# Optimum absorption thickness for counting-limited fluorescence gauging

**The result under comment.** A film of thickness $t$ and density $\rho$ is gauged by counting photons of one of its fluorescence lines. Let $x=\chi\rho t$, where $\chi$ is the combined mass absorption coefficient defined below, and let $N_\infty$ be the mean count from an infinitely thick film of the same material, in the same geometry and counting time. The relative standard error of the thickness is

$$\varepsilon(x)=\frac{\sigma_t}{t}=\frac{e^{x}\sqrt{1-e^{-x}}}{x\sqrt{N_\infty}} .$$

At fixed $N_\infty$ it is smallest at $x^*=$ 0.644, the root of

$$\frac1x=1+\frac{1}{2(e^{x}-1)} .$$

**Premises.**

- The film is flat and homogeneous.
- The primary beam is parallel and monochromatic and enters at angle $\psi_1$. The detector accepts photons leaving at angle $\psi_2$. Both angles are measured from the surface.
- Attenuation follows the Beer–Lambert law, with mass absorption coefficients $\mu_p$ for the primary radiation and $\mu_f$ for the fluorescence line.
- Each counted photon comes from a film atom ionised directly by the primary beam, and it reaches the detector unscattered. There is no background and no dead time.
- The count $n$ is Poisson distributed with mean $N(t)$.
- The quantities $\chi$, $\rho$ and $N_\infty$ are known without error.

## Comments on the signal

**Why one coefficient $\chi$ suffices.** To reach depth $z$, the primary beam travels $z/\sin\psi_1$ in the film. The fluorescence photon travels $z/\sin\psi_2$ on its way out. The two attenuation factors multiply, so their exponents add:

$$e^{-\mu_p\rho z/\sin\psi_1}\,e^{-\mu_f\rho z/\sin\psi_2}=e^{-\chi\rho z},\qquad \chi=\frac{\mu_p}{\sin\psi_1}+\frac{\mu_f}{\sin\psi_2}.$$

**Where $N_\infty$ comes from.** Let $A$ be the mean count per unit depth from material at the surface. A slice $dz$ at depth $z$ contributes $A e^{-\chi\rho z}dz$, and therefore

$$N(t)=\int_0^t A e^{-\chi\rho z}\,dz=\frac{A}{\chi\rho}\left(1-e^{-\chi\rho t}\right)=N_\infty(1-e^{-x}),\qquad N_\infty=\frac{A}{\chi\rho}.$$

The last relation shows that $N_\infty$ itself depends on $\chi$. This matters in the comment on the take-off angle.

## Comments on the error formula

**From count to thickness.** Solving $n=N_\infty(1-e^{-\hat x})$ gives the estimate $\hat x=-\ln(1-n/N_\infty)$ for $n<N_\infty$. Write $n=N+\delta$. Since $1-N/N_\infty=e^{-x}$,

$$\hat x-x=-\ln(1-s)=s+\frac{s^2}{2}+\dots,\qquad s=\frac{e^{x}\delta}{N_\infty},\quad |s|<1 .$$

The standard error is defined here by the linear term. A Poisson count has $\langle\delta^2\rangle=N$, so

$$\sigma_x=\frac{e^{x}\sqrt N}{N_\infty}=\frac{e^{x}\sqrt{1-e^{-x}}}{\sqrt{N_\infty}} .$$

Because $\chi\rho$ is known, $\sigma_t/t=\sigma_x/x$, which is the stated formula. For a deviation $s=\sigma_x$, the quadratic term is $\sigma_x/2$ times the linear one.

**The same expression as an information bound.** The Poisson probability is $P=e^{-N}N^n/n!$. With $N'=dN/dt$, its logarithm has the derivative

$$\frac{\partial\ln P}{\partial t}=\left(\frac nN-1\right)N' .$$

The mean square of this is $N'^2\langle\delta^2\rangle/N^2=N'^2/N$. For $t>0$ the mean $N$ is positive and differentiable, and the set of possible counts does not depend on $t$. The Cramér–Rao theorem then says that an unbiased estimate of $t$ has variance at least $N/N'^2$. With $N'=N_\infty\chi\rho e^{-x}$, the square root of this bound is

$$\frac{\sqrt N}{N'}=\frac{e^{x}\sqrt{1-e^{-x}}}{\chi\rho\sqrt{N_\infty}}=\frac{\sigma_x}{\chi\rho}=\sigma_t .$$

The linearised error is thus also the lower bound for unbiased estimates.

## Comments on the minimum

**Taking the logarithm first.** Put $f(x)=e^{x}\sqrt{1-e^{-x}}/x$, so that $\varepsilon=f/\sqrt{N_\infty}$. Then $\ln f=x+\tfrac12\ln(1-e^{-x})-\ln x$, and

$$h(x)\equiv\frac{d\ln f}{dx}=1+\frac{e^{-x}}{2(1-e^{-x})}-\frac1x=1+\frac{1}{2(e^{x}-1)}-\frac1x .$$

Setting $h=0$ gives the stated root equation.

**Why there is one root, and why it is the minimum.** From $e^x-1=2e^{x/2}\sinh(x/2)$,

$$h'(x)=\frac1{x^2}-\frac{e^x}{2(e^x-1)^2}=\frac{1}{x^2}-\frac{1}{8\sinh^2(x/2)} .$$

For $x>0$, $\sinh(x/2)>x/2$, so the subtracted term is smaller than $1/(2x^2)$. Hence $h'>1/(2x^2)>0$, and $h$ has at most one zero.

The inequality $e^x-1>x$ gives $h(x)<1-1/(2x)$, so $h(1/2)<0$. At the other end, $h(1)=1/[2(e-1)]>0$. By continuity there is one zero, and it lies between $1/2$ and $1$. Below it $f$ falls and above it $f$ rises, so it is the global minimum on $x>0$.

**The value at the minimum.** The root equation rearranges to $2(e^x-1)(1-x)=x$. This gives

$$e^{x^*}=\frac{2-x^*}{2(1-x^*)},\qquad 1-e^{-x^*}=\frac{x^*}{2-x^*}.$$

Substitution in $f$ removes the exponentials:

$$f(x^*)=\frac{1}{2(1-x^*)}\sqrt{\frac{2-x^*}{x^*}} .$$

Numerically, $f(x^*)=$ 2.04. The signal at the optimum is 0.475 of its saturation value.

**What is being balanced.** As $x\to0$, $1-e^{-x}\to x$ and $f\to x^{-1/2}$: the error grows because the count vanishes. As $x\to\infty$, $f\to e^x/x$: the error grows because the slope $N'$ vanishes exponentially while the count saturates.

The full $f(x)$ runs between its two limiting forms, leaving $x^{-1/2}$ as the film thickens and merging with $e^x/x$ at large $x$. All three are plotted against $x$ on logarithmic axes; since $f=\varepsilon\sqrt{N_\infty}$, the curves hold for any fixed $N_\infty$. The vertical line marks the minimum at $x^*=$ 0.644, in the crossover where neither limit is close to $f(x^*)=$ 2.04.

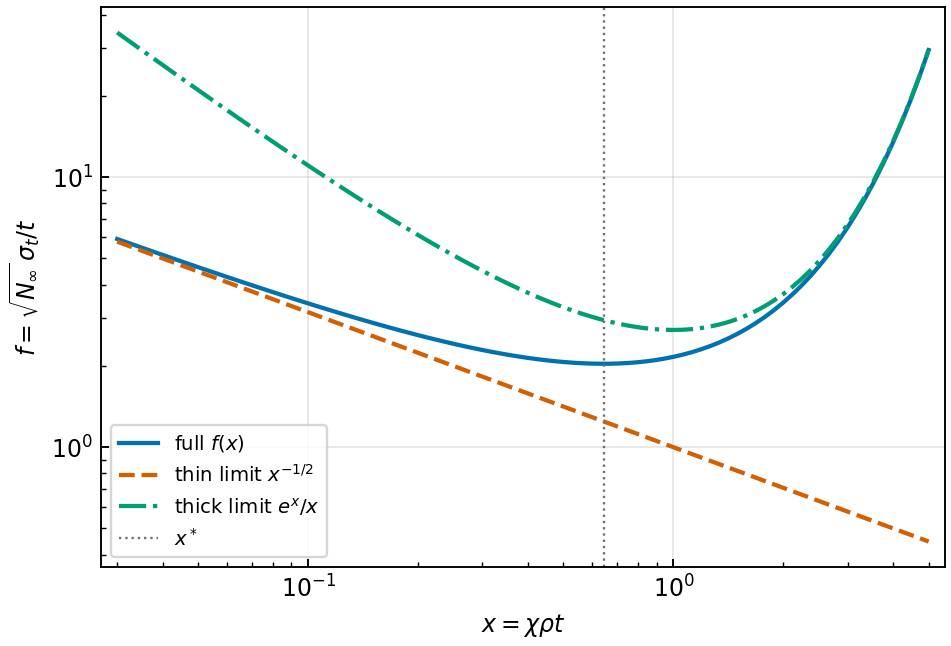

**The minimum belongs to the relative error.** The absolute error is

$$\sigma_t=\frac{\sqrt{e^{2x}-e^{x}}}{\chi\rho\sqrt{N_\infty}} .$$

At fixed $\chi$, $\rho$ and $N_\infty$ it increases with $x$, since $2e^{2x}-e^x>0$. It has no interior minimum.

**Tuning the take-off angle is a different problem.** The optimum compares thicknesses in one geometry. Suppose instead that $t$, $\rho$, $\psi_1$, $\mu_p$, $\mu_f$ and $A$ are fixed and $\psi_2$ is varied. Now $N_\infty=A/(\chi\rho)=At/x$, and

$$\varepsilon=\frac{e^{x}}{\sqrt{At}}\sqrt{\frac{1-e^{-x}}{x}},\qquad \frac{d\ln\varepsilon}{dx}=1+\frac{1}{2(e^x-1)}-\frac{1}{2x}.$$

For $x>0$, $\tanh(x/2)<x/2$, so

$$\frac1{e^x-1}=\frac12\left(\coth\frac x2-1\right)>\frac1x-\frac12 .$$

The logarithmic derivative therefore exceeds $3/4$. Under these premises the error falls steadily as $\psi_2$ is raised towards the surface normal, and $x=x^*$ has no special role.

## Numerical illustration: a model Al pad film on the Al K line

The model film has an assumed density $\rho=$ 2.7 g/cm³. The assumed mass absorption coefficients are $\mu_p=$ 800 cm²/g for the primary radiation and $\mu_f=$ 400 cm²/g for the Al K line. Both angles are set to 45°, and the assumed saturation count is $N_\infty=$ 10⁶.

The combined coefficient is $\chi=$ 1697 cm²/g, so the optimum thickness is

$$t^*=\frac{x^*}{\chi\rho},$$

which equals 1405 nm. The table applies the error formula to this thickness and to three chosen ones, with $N_\infty$ unchanged.

| $t$ (nm) | $x$ | $\sigma_t/t$ (%) | $\sigma_t$ (nm) |
|---|---|---|---|
| 500 | 0.229 | 0.248 | 1.24 |
| 1000 | 0.458 | 0.209 | 2.09 |
| 1405 | 0.644 | 0.204 | 2.86 |
| 3000 | 1.37 | 0.249 | 7.46 |

The relative error is smallest in the row for $t^*$, while the absolute error rises down the table. At $t^*$, a deviation of one standard error makes the quadratic term 0.066 % of the linear one. These thicknesses and errors are those of the model film with its assumed parameters.